# Appendix: Reservoir and sink effect of a current-free stub

## Model and conventions

An active line of length $L$ and volume $v$ has uniform cross-section and carries a uniform current density $j>0$. Electrons enter at the cathode end, $x=0$, and leave at the anode end, $x=L$. Stubs of the same metal, with volumes $v_c$ and $v_a$, may be attached at the cathode and the anode. They carry no current. Atoms cannot leave the metal, and $r_c=v_c/v$, $r_a=v_a/v$.

Let $\sigma$ be the hydrostatic stress, positive in tension, $\Omega$ the atomic volume, $\rho$ the resistivity and $|Z^*|$ the magnitude of the effective charge number, with the electron wind driving atoms towards the anode. The atomic flux along $x$ is then proportional to $\partial_x\sigma+G$ in the line and to $\partial_x\sigma$ in a stub, where

$$G=\frac{|Z^*|e\rho j}{\Omega}.$$

A missing volume fraction $\delta$ of metal raises the stress by $B\delta$, with the same confinement modulus $B$ in line and stubs. For constant atomic diffusivity $D$, conservation of atoms gives

$$\partial_t\sigma=\kappa\,\partial_x(\partial_x\sigma+G),\qquad \kappa=\frac{DB\Omega}{k_BT}$$

in the line, and the same equation without $G$ in a stub. The initial stress is $\sigma_T$ everywhere. A void nucleates when the stress exceeds $\sigma_{\rm crit}>\sigma_T$.

Two stub shapes are compared. A *compact* stub has uniform stress at every instant, equal to that at its junction. A *strip* stub continues the line with the same cross-section and the same $\kappa$, so that its length is $L_s=rL$.

## Dimensional analysis

Put $\xi=x/L$, $\tau=\kappa t/L^2$ and $\tilde\sigma=(\sigma-\sigma_T)/(GL)$. The equation in the line becomes $\partial_\tau\tilde\sigma=\partial_\xi(\partial_\xi\tilde\sigma+1)$, with $\tilde\sigma=0$ at the start. No material parameter remains. The largest value $\tilde\sigma_{\max}$ reached at any time therefore depends on the volume ratios and the stub shape, and the threshold is $GL=(\sigma_{\rm crit}-\sigma_T)/\tilde\sigma_{\max}$.

Without stubs the steady profile is linear, has unit slope and averages to zero, so $\tilde\sigma_{\max}=1/2$. Hence

$$(jL)_c=f\,(jL)_0,\qquad (jL)_0=\frac{2(\sigma_{\rm crit}-\sigma_T)\Omega}{|Z^*|e\rho},\qquad f=\frac{1}{2\tilde\sigma_{\max}}.$$

The diffusivity sets the time scale $L^2/\kappa$ and drops out of the threshold.

## Steady state with compact stubs

In the steady state the flux vanishes. The line has $\tilde\sigma=\tilde\sigma_0-\xi$, the cathode stub sits at $\tilde\sigma_0$ and the anode stub at $\tilde\sigma_0-1$. Conservation of atoms requires

$$r_c\tilde\sigma_0+\int_0^1(\tilde\sigma_0-\xi)\,d\xi+r_a(\tilde\sigma_0-1)=0,
\qquad
\tilde\sigma_0=\frac{1+2r_a}{2(1+r_c+r_a)}.$$

This steady value is also the largest one. The wind acts as a source of tension at the cathode junction and an equal sink at the anode junction. Thus $d\tilde\sigma_0/d\tau$ is the response at the cathode to a unit dose placed there, minus the response at the anode to the same dose. Let $u$ be this response and $w=\partial_\xi u$. At the start $w\le0$. The balance of each compact stub gives $\partial_\xi w=w/r_c$ at the cathode and $\partial_\xi w=-w/r_a$ at the anode; an end without a stub has $w=0$. By the maximum principle $w$ stays non-positive, so $u$ is no smaller at the cathode than at the anode, and the cathode stress rises monotonically. The source of tension lies at the cathode junction, so no other point exceeds the largest stress there. Therefore

$$f=\frac{1+r_c+r_a}{1+2r_a}=\frac12+\frac{1+2r_c}{2(1+2r_a)} .$$

One stub of ratio $r$ gives

$$f_{\rm cath}=1+r,\qquad f_{\rm an}=\frac{1+r}{1+2r}.$$

The cathode stub is a reservoir: it supplies atoms and relieves tension. The anode stub is a sink: it accepts atoms, weakens the compression at the anode and so raises the tension at the cathode.

## Small and large volume ratios

**Cathode stub.** The gain is linear at every $r$. The contribution of the stub equals that of the line at $r=1$, which marks the crossover from $f\simeq1$ to $f\simeq r$.

**Anode stub.** Expansion of $f_{\rm an}$ at both ends gives

$$f_{\rm an}=1-r+2r^2+O(r^3)\quad(r\to0),$$
$$f_{\rm an}=\frac12+\frac1{4r}-\frac1{8r^2}+O(r^{-3})\quad(r\to\infty).$$

The small-$r$ line $1-r$ meets the floor $1/2$ at $r=1/2$. At this ratio $f_{\rm an}=3/4$, half of the full loss.

**Both stubs.** Equal stubs cancel: $f=1$ for $r_c=r_a$. The benefit of added cathode volume is $\partial f/\partial r_c=1/(1+2r_a)$, so an anode stub with $r_a=1/2$ halves it.

**Reversed current.** Reversal turns a cathode stub into an anode stub. The two thresholds differ by the factor $f_{\rm cath}/f_{\rm an}=1+2r$.

## Strip stubs: when the reservoir responds too late

The far end of a long strip supplies atoms after a delay. Steady-state balance still gives $\tilde\sigma_0=1/[2(1+r)]$ for a cathode strip, but the stress may pass through a higher maximum first. Expansion in the cosine modes of the total length $(1+r)L$ gives

$$\tilde\sigma_0(\tau)=\frac1{2(1+r)}-\frac{2(1+r)}{\pi^2}\sum_{n=1}^{\infty}\frac{c_n}{n^2}\,e^{-n^2\pi^2\tau/(1+r)^2},$$
$$c_n=\cos n\theta\,[\cos n\theta-(-1)^n],\qquad \theta=\frac{\pi r}{1+r}.$$

The slowest mode has $c_1=\cos\theta\,(1+\cos\theta)$. For $r>1$ it is negative, so the stress approaches its steady value from above. The threshold factor is then smaller than $1+r$.

For $r\le1$ there is no overshoot. Consider again the response $u$ to a unit dose at the cathode junction. Its slope at the junction comes from the images in the two ends. It equals the slope of a periodic sum of Gaussians, of period $2(1+r)$, at distance $2r$ from a peak. Since $2r\le1+r$, this slope is not positive. The slope vanishes at the anode end and is zero inside the line at the start, so the maximum principle keeps it non-positive throughout the line. The cathode stress again rises monotonically, and $f=1+r$. The crossover therefore lies at $r=1$, where stub and line are equally long.

In the limit of an infinitely long strip, integration of the Gaussian responses gives

$$\tilde\sigma_0(\tau)=\sqrt{\frac{\tau}{\pi}}\left(1+e^{-1/\tau}-2e^{-1/(4\tau)}\right)+\operatorname{erfc}\frac1{2\sqrt\tau}-\operatorname{erfc}\frac1{\sqrt\tau}.$$

With $q=e^{-1/(4\tau)}$ the time derivative is proportional to $1+q^4-2q=(q-1)(q^3+q^2+q-1)$. The maximum thus lies at the positive root of $q^3+q^2+q=1$, which is $q=$ 0.544. There the first term vanishes and

$$\tilde\sigma_{\max}=\operatorname{erfc}\sqrt{-\ln q}-\operatorname{erfc}\left(2\sqrt{-\ln q}\right).$$

The maximum is 0.242, reached at $\tau=$ 0.410. The threshold factor of the infinite strip is 2.06, although its cathode stress finally returns to $\sigma_T$.

The curves for $r=3$ and for the infinite strip pass through the same maximum and separate only afterwards, while the curve for $r=1$ rises to its steady value without overshoot. Plotted is the cathode stress $\tilde\sigma_0(\tau)$ for cathode strips of these three lengths, with no stub at the anode; the horizontal line marks the steady value for $r=3$.

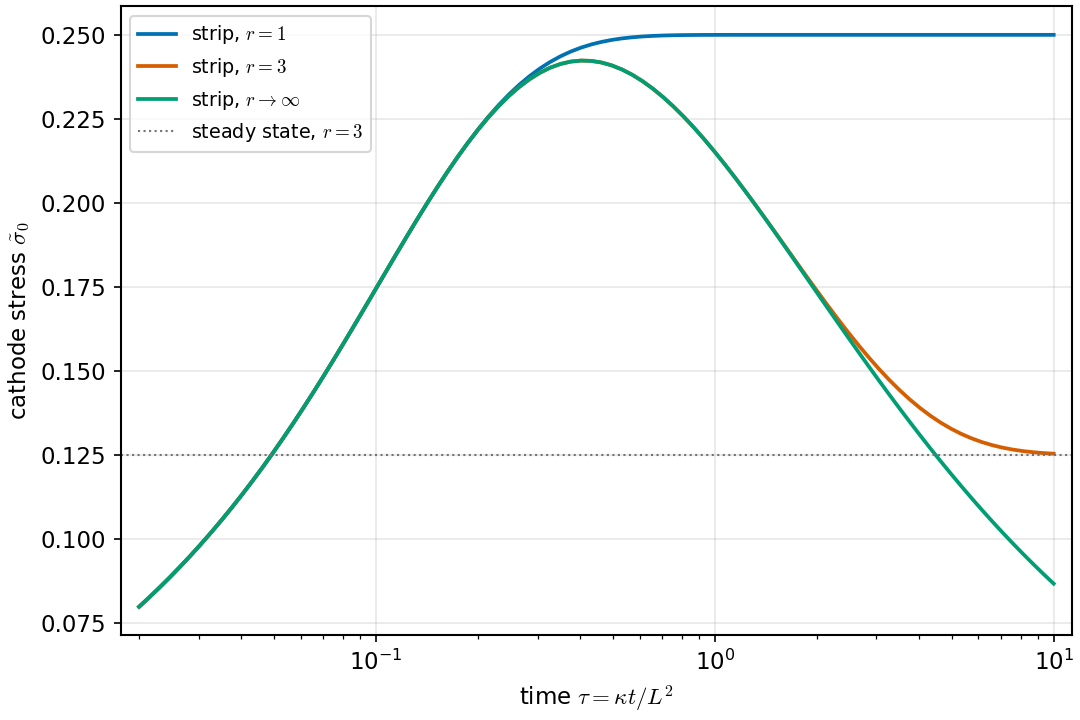

For an anode strip the dose sits at a closed end. Its response decreases away from that end, the cathode stress rises monotonically, and $f_{\rm an}=(1+r)/(1+2r)$ holds at every $r$.

## Relaxation time

The slowest mode of a line with one strip decays in the time $(1+r)^2L^2/(\pi^2\kappa)$. For one compact stub the mode $\cos[k(1-\xi)]$, with $\xi$ measured from the stub, must satisfy the stub's balance. This gives

$$\tan k=-rk,\qquad \frac{\pi}{2}<k<\pi,$$

and a decay time $L^2/(k^2\kappa)$. In units of the stub-free time $L^2/(\pi^2\kappa)$ its limits are

$$1+2r+O(r^2)\quad(r\to0),\qquad 4\left(1-\frac{8}{\pi^2r}\right)+O(r^{-2})\quad(r\to\infty).$$

The first follows from $k\simeq\pi(1-r)$, the second from $k\simeq\pi/2+2/(\pi r)$. The small-$r$ line reaches the ceiling of 4 at $r=3/2$. Strip and compact stub agree to first order in $r$; at large $r$ the strip time grows as $r^2$, while the compact time saturates.

## Initial stress

Let $s=\sigma_T/\sigma_{\rm crit}$. The product $(jL)_0$ is proportional to $1-s$: a small tension lowers it linearly, and it vanishes as $s\to1$. A cathode reservoir restores the threshold of the stress-free line when $(1+r)(1-s)=1$, or

$$r=\frac{s}{1-s}.$$

This is $s+s^2+O(s^3)$ at small $s$ and diverges as $s\to1$. It reaches $r=1$ at $s=1/2$, which is therefore the largest initial tension for which a strip restores the threshold without overshoot.

## Cobalt line with a dummy-metal extension

The model line has $L=$ 20 µm and has cooled by 100 K from a stress-free state. The linear expansion coefficient of cobalt is 13 ppm/K (293 K; compiled value, Kaye and Laby Online) and is held constant over this interval. The assumed parameters are an expansion coefficient of the surroundings $\alpha_s=$ 3 ppm/K, $B=$ 50 GPa, $\sigma_{\rm crit}=$ 500 MPa, $\Omega=$ 0.011 nm³, $|Z^*|=$ 2 and $\rho=$ 1.5 × 10⁻⁷ Ω m. The surroundings impose their own contraction on the metal, so the misfit acts as a missing volume fraction:

$$\sigma_T=3B(\alpha_{\rm Co}-\alpha_s)\,\Delta T,$$

where $\Delta T$ is the temperature drop. This gives $\sigma_T=$ 150 MPa and $s=$ 0.300. Without an extension, $(jL)_0=$ 1600 A/cm, and the critical current density is 8.01 × 10⁵ A/cm². These values belong to the model, since they rest on the assumed parameters.

The table lists the factor $f$ for three strip extensions and for compact stubs of equal volume. The anode factor is the same for both shapes.

| Strip length (µm) | $r$ | Cathode, strip | Cathode, compact | Anode |
|---:|---:|---:|---:|---:|
| 10 | 0.500 | 1.50 | 1.50 | 0.750 |
| 20 | 1 | 2 | 2 | 0.667 |
| 60 | 3 | 2.06 | 4 | 0.571 |

The strip entry in the last row follows from the maximum of the mode series. It agrees with the infinite-strip limit to the figures shown: metal added to the far end no longer raises the threshold at this precision. The same volume in compact form keeps its full steady-state benefit.

For the largest volume, the critical current density is 1.65 × 10⁶ A/cm² with a cathode strip, 3.20 × 10⁶ A/cm² with a compact cathode stub and 4.58 × 10⁵ A/cm² with either stub at the anode. A cathode strip of length 8.57 µm offsets the initial tension. It is shorter than the line, so the steady-state factor applies to it.